\paragraph{The claim, with its symbols.}
A step-recovery diode switches abruptly from a short circuit to a capacitance $C$ at $t=0$. At that instant the drive inductor $L$ carries the current $I_0>0$, and a load resistance $R$ lies across the diode. With
\begin{equation}
z=\frac{1}{2R}\sqrt{\frac{L}{C}},\qquad 0<z<1,
\label{eq:z}
\end{equation}
the load receives one pulse of baseline width $t_p$ and height $V_m$:
\begin{equation}
t_p=\frac{\pi\sqrt{LC}}{\sqrt{1-z^2}},\qquad
V_m=I_0\sqrt{\frac{L}{C}}\,\exp\!\left(-\frac{z\arccos z}{\sqrt{1-z^2}}\right).
\label{eq:claim}
\end{equation}
The width is measured from the instant the voltage leaves zero to the instant it returns to zero. The height is the largest voltage in between.

\paragraph{Beside the circuit: which way is positive?}
The inductor joins the source terminal to the output node. The diode and the load each join the output node to ground, with the cathode of the diode at the node. Let $v$ be the node voltage relative to ground and $i$ the inductor current flowing toward the node. A positive $v$ is then a reverse bias on the diode, and a positive current entering the diode from the node is a reverse current. The pulse is positive with this orientation. Turning the diode around and reversing the current changes the sign of every voltage and current and leaves $t_p$ and $|V_m|$ as they are.

\paragraph{Beside the premises: what is being assumed?}
Four premises carry the derivation.
\begin{enumerate}
\item $L$, $C$ and $R$ are constant lumped elements, and the circuit contains no others.
\item Until $t=0$ the stored charge holds the diode at $v=0$. The switch to $C$ takes no time.
\item The diode remains the capacitance $C$ as long as $v>0$. When $v$ has returned to zero and the circuit drives forward current through the diode, the diode is a short circuit again.
\item The source voltage is zero throughout $0\le t\le t_p$.
\end{enumerate}

\paragraph{Why must the source be zero for the whole pulse?}
For a source voltage $v_s(t)$ the inductor obeys $L\,di/dt=v_s-v$. Before the snap $v=0$, so $v_s(0)=0$ makes the inductor current stationary at the snap. That is a statement about one instant. After it, $v_s$ continues to act on $di/dt$, and it would appear as a forcing term in the equation for $v$. The fourth premise removes this term over the full interval on which the equation is used.

\paragraph{Beside ``the inductor carries $I_0$'': where does the current go?}
Just before the snap $v=0$, so the load current $v/R$ is zero and the diode carries all of $I_0$, as reverse current. To pass to the instant just after the snap, take $v$ bounded. The change of $i$ over a short interval is $-(1/L)\int v\,dt$, which tends to zero with the length of the interval, so $i$ is continuous. The capacitor current $i-v/R$ is then bounded as well, and the change of $v$, which is $(1/C)\int(i-v/R)\,dt$, also tends to zero. Hence
\begin{equation}
v(0)=0,\qquad i(0)=I_0 .
\label{eq:start}
\end{equation}
The load current is therefore still zero just after the snap. The whole of $I_0$ enters the capacitance, and the voltage starts with the slope
\begin{equation}
\left.\frac{dv}{dt}\right|_{0^+}=\frac{I_0}{C}.
\label{eq:slope}
\end{equation}
At the snap the voltage is continuous, while its slope jumps from zero to $I_0/C$.

\paragraph{Beside the differential equation: two laws, one unknown.}
For $0<t<t_p$ the current law at the node and the voltage law of the inductor read
\begin{equation}
i=C\frac{dv}{dt}+\frac{v}{R},\qquad L\frac{di}{dt}=-v .
\label{eq:laws}
\end{equation}
Differentiate the first, insert $di/dt=-v/L$ from the second, and divide by $C$:
\begin{equation}
\frac{d^2v}{dt^2}+\frac{1}{RC}\frac{dv}{dt}+\frac{1}{LC}\,v=0 .
\label{eq:ode}
\end{equation}
Set $\omega_n=1/\sqrt{LC}$ and write the middle coefficient as $2z\omega_n$. Then
\begin{equation}
z=\frac{1}{2RC\,\omega_n}=\frac{\sqrt{LC}}{2RC}=\frac{1}{2R}\sqrt{\frac{L}{C}},
\end{equation}
which is the $z$ of \eqref{eq:z}. The resistance stands in the denominator because the load lies in parallel with the capacitance: a larger $R$ draws less current at a given voltage and damps less.

\paragraph{Beside the solution: fixing both constants.}
The trial function $e^{st}$ solves \eqref{eq:ode} if $s^2+2z\omega_n s+\omega_n^2=0$. For $0<z<1$ the roots are
\begin{equation}
s=-z\omega_n\pm \mathrm{j}\,\omega_d,\qquad \omega_d=\omega_n\sqrt{1-z^2},
\end{equation}
and the general real solution is $e^{-z\omega_n t}(A\cos\omega_d t+B\sin\omega_d t)$. The condition $v(0)=0$ gives $A=0$. The initial slope is then $B\omega_d$, and \eqref{eq:slope} gives $B=I_0/(C\omega_d)$. Thus
\begin{equation}
v(t)=\frac{I_0}{C\omega_d}\,e^{-z\omega_n t}\sin\omega_d t .
\label{eq:v}
\end{equation}

\paragraph{An angle that shortens the rest.}
Let $\theta=\arccos z$, so that $0<\theta<\pi/2$, $\cos\theta=z$ and $\sin\theta=\sqrt{1-z^2}$. Let also $V_0=I_0\sqrt{L/C}$. Since $\omega_d=\omega_n\sin\theta$ and $1/(C\omega_n)=\sqrt{L/C}$, equation \eqref{eq:v} becomes
\begin{equation}
v(t)=\frac{V_0}{\sin\theta}\,e^{-z\omega_n t}\sin\omega_d t .
\label{eq:vtheta}
\end{equation}
Its derivative contains the bracket $\omega_d\cos\omega_d t-z\omega_n\sin\omega_d t$, which equals $\omega_n(\sin\theta\cos\omega_d t-\cos\theta\sin\omega_d t)$. The subtraction formula for the sine gives
\begin{equation}
\frac{dv}{dt}=\frac{V_0\,\omega_n}{\sin\theta}\,e^{-z\omega_n t}\sin(\theta-\omega_d t).
\label{eq:dv}
\end{equation}
For the inductor current, insert \eqref{eq:vtheta} and \eqref{eq:dv} in the first law of \eqref{eq:laws}. With $CV_0\omega_n=I_0$ and $V_0/R=2zI_0=2I_0\cos\theta$,
\begin{align}
i(t)&=\frac{I_0}{\sin\theta}\,e^{-z\omega_n t}\left[\sin(\theta-\omega_d t)+2\cos\theta\sin\omega_d t\right]\nonumber\\
&=\frac{I_0}{\sin\theta}\,e^{-z\omega_n t}\sin(\theta+\omega_d t).
\label{eq:i}
\end{align}
At $t=0$ this returns $I_0$, as \eqref{eq:start} requires.

\paragraph{Beside the width: why does the pulse stop at the first zero?}
The exponential in \eqref{eq:vtheta} has no zero, so $v$ is positive for $0<\omega_d t<\pi$ and vanishes at $\omega_d t=\pi$. This gives
\begin{equation}
t_p=\frac{\pi}{\omega_d}=\frac{\pi\sqrt{LC}}{\sqrt{1-z^2}} .
\label{eq:tp}
\end{equation}
Equation \eqref{eq:vtheta} by itself would continue into a negative half-cycle. The diode prevents this, and the current shows why. At $t_p$ the damping exponent is $z\omega_n t_p=\pi\cot\theta$, and $\sin(\theta+\pi)=-\sin\theta$, so \eqref{eq:i} gives
\begin{equation}
i(t_p)=-I_0\,e^{-\pi\cot\theta}.
\label{eq:iend}
\end{equation}
The inductor now draws current out of the node. The load supplies none of it, because $v=0$. The current must come from ground through the diode, from anode to cathode, and that is the forward direction. By the third premise the diode becomes a short circuit, $v$ stays at zero, and the pulse has ended.

\paragraph{Beside the height: which stationary point?}
For $0<\omega_d t<\pi$ the argument $\theta-\omega_d t$ in \eqref{eq:dv} runs from $\theta$ down to $\theta-\pi$. Within this range its sine vanishes once, at $\omega_d t=\theta$, and it is positive before and negative after. The voltage therefore rises up to
\begin{equation}
t_m=\frac{\theta}{\omega_d}=\frac{\arccos z}{\omega_n\sqrt{1-z^2}}
\label{eq:tm}
\end{equation}
and falls from there on, so $t_m$ is the time of the maximum. In \eqref{eq:vtheta} the factor $\sin\omega_d t_m=\sin\theta$ cancels the denominator, and the exponent is $z\omega_n t_m=\theta\cot\theta$. What remains is
\begin{equation}
V_m=V_0\,e^{-\theta\cot\theta}=I_0\sqrt{\frac{L}{C}}\,\exp\!\left(-\frac{z\arccos z}{\sqrt{1-z^2}}\right).
\label{eq:vm}
\end{equation}
Together with \eqref{eq:tp} this proves \eqref{eq:claim}.

\paragraph{Beside ``half-sine'': where does the peak sit?}
From \eqref{eq:tp} and \eqref{eq:tm}, $t_m/t_p=\theta/\pi<1/2$. The peak comes before the middle of the pulse, because the sine is multiplied by a decaying exponential. As $z\to0$ with $L$, $C$ and $I_0$ fixed, $\theta\to\pi/2$, and the pulse tends to the symmetric half-sine of width $\pi\sqrt{LC}$ and height $V_0$.

\paragraph{Why is the height not $I_0R$?}
At the maximum $dv/dt=0$, so the capacitance carries no current and the load carries all of the inductor current: $V_m=R\,i(t_m)$. During the pulse $v>0$, and $di/dt=-v/L$ is negative, so $i(t_m)<I_0$. Hence $V_m<I_0R$. By the time the load takes over the whole inductor current, that current has already dropped below its starting value.

\paragraph{What does a larger load resistance do?}
Keep $L$, $C$ and $I_0$ fixed. A larger $R$ lowers $z$ and raises $\theta$. The width is proportional to $1/\sin\theta$ and becomes shorter. For the height, use
\begin{equation}
\frac{d}{d\theta}(\theta\cot\theta)=\frac{\sin\theta\cos\theta-\theta}{\sin^2\theta}<0 ,
\end{equation}
where the sign follows from $\sin\theta\cos\theta=\tfrac12\sin2\theta<\theta$. The exponent $\theta\cot\theta$ becomes smaller, and the pulse becomes higher.

\paragraph{Beside ``$z<1$'': what happens at the limit?}
As $z\to1$ from below, $\theta\to0$ and $\theta\cot\theta\to1$. The height tends to $V_0/e$, while $t_p$ grows without bound. At $z=1$ the solution with the same initial conditions is $v=(I_0/C)\,t\,e^{-\omega_n t}$, which is positive for every $t>0$. For $z>1$ the sine is replaced by a hyperbolic sine, with $\omega_d$ replaced by $\omega_n\sqrt{z^2-1}$, and again no zero follows the start. The condition $z<1$, or $R>\tfrac12\sqrt{L/C}$, is thus what gives the pulse a finite baseline width.

\paragraph{Two balances that check the pulse as a whole.}
Integrate $L\,di/dt=-v$ over the pulse and use \eqref{eq:iend}. The area under the voltage is
\begin{equation}
\int_0^{t_p}v\,dt=L\left[I_0-i(t_p)\right]=LI_0\left(1+e^{-\pi\cot\theta}\right).
\label{eq:area}
\end{equation}
For the energy, multiply the first law of \eqref{eq:laws} by $v$ and the second by $i$, and combine them:
\begin{equation}
\frac{d}{dt}\left(\tfrac12Cv^2+\tfrac12Li^2\right)=v\left(i-\frac{v}{R}\right)-iv=-\frac{v^2}{R}.
\end{equation}
The capacitance is empty at both ends of the pulse, so the load receives
\begin{equation}
W_R=\int_0^{t_p}\frac{v^2}{R}\,dt=\tfrac12LI_0^2\left(1-e^{-2\pi\cot\theta}\right).
\label{eq:energy}
\end{equation}
The remainder is the energy of the inductor current \eqref{eq:iend}, which the diode takes over in the forward direction.

\paragraph{Which inductor gives a wanted width?}
The inductance enters \eqref{eq:tp} twice, through $LC$ and through $z$. Squaring and inserting $z^2=L/(4R^2C)$ gives
\begin{equation}
t_p^2\left(1-\frac{L}{4R^2C}\right)=\pi^2LC ,
\end{equation}
which is linear in $L$. Its solution is
\begin{equation}
L=\frac{4R^2C\,t_p^2}{t_p^2+4\pi^2R^2C^2}.
\label{eq:design}
\end{equation}
For every positive $t_p$ this is smaller than $4R^2C$, so $z<1$ holds without a further condition.

\paragraph{In numbers: a strobe for a sampling oscilloscope.}
Take a model strobe generator with $C=$ 0.3 pF and $L=$ 0.2 nH. The load $R=$ 50 $\Omega$ and the snap current $I_0=$ 0.2 A are assumed, so the pulse below is that of the model. The characteristic resistance is $\sqrt{L/C}=$ 25.8 $\Omega$, and \eqref{eq:z} gives $z=$ 0.258, which satisfies $z<1$.

Without damping the width would be $\pi\sqrt{LC}=$ 24.3 ps. The factor $1/\sqrt{1-z^2}=$ 1.035 lengthens it to
\begin{equation}
t_p=25.2\ \mathrm{ps}.
\end{equation}
The peak comes at $t_m=$ 10.5 ps. The undamped height $V_0=$ 5.16 V is multiplied by $e^{-\theta\cot\theta}=$ 0.705, which leaves
\begin{equation}
V_m=3.64\ \mathrm{V}.
\end{equation}
At that instant load and inductor both carry $V_m/R=$ 72.8 mA, less than $I_0$. By \eqref{eq:energy} the load receives 3.25 pJ of the 4 pJ that the inductor held at the snap.

The step $V_m=R\,i(t_m)$, in which the load takes over the whole inductor current at the voltage maximum, is illustrated by plotting $i$ and $v/R$ during the pulse for $L=$ 0.2 nH, $C=$ 0.3 pF, $R=$ 50 $\Omega$ and $I_0=$ 0.2 A. The curves cross at $t_m$, exactly where the load current peaks, and by then the inductor current has fallen from 200 mA to 72.8 mA. It goes on to change sign before the load current returns to zero, which leaves the diode to carry forward current at the end of the pulse.

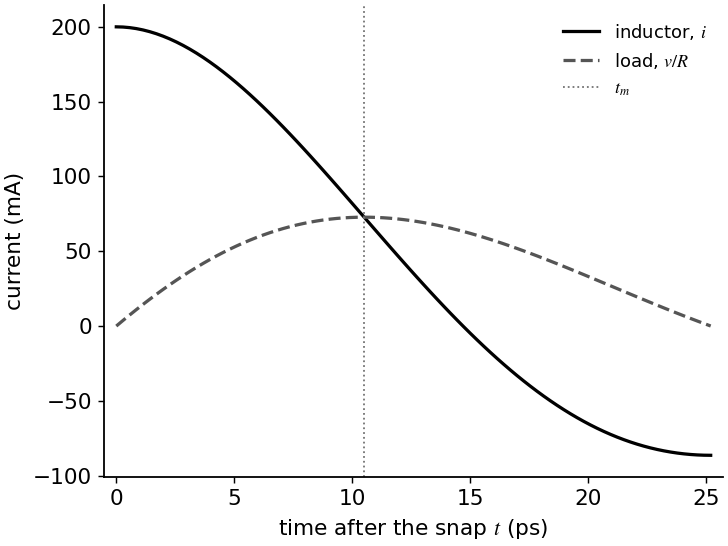

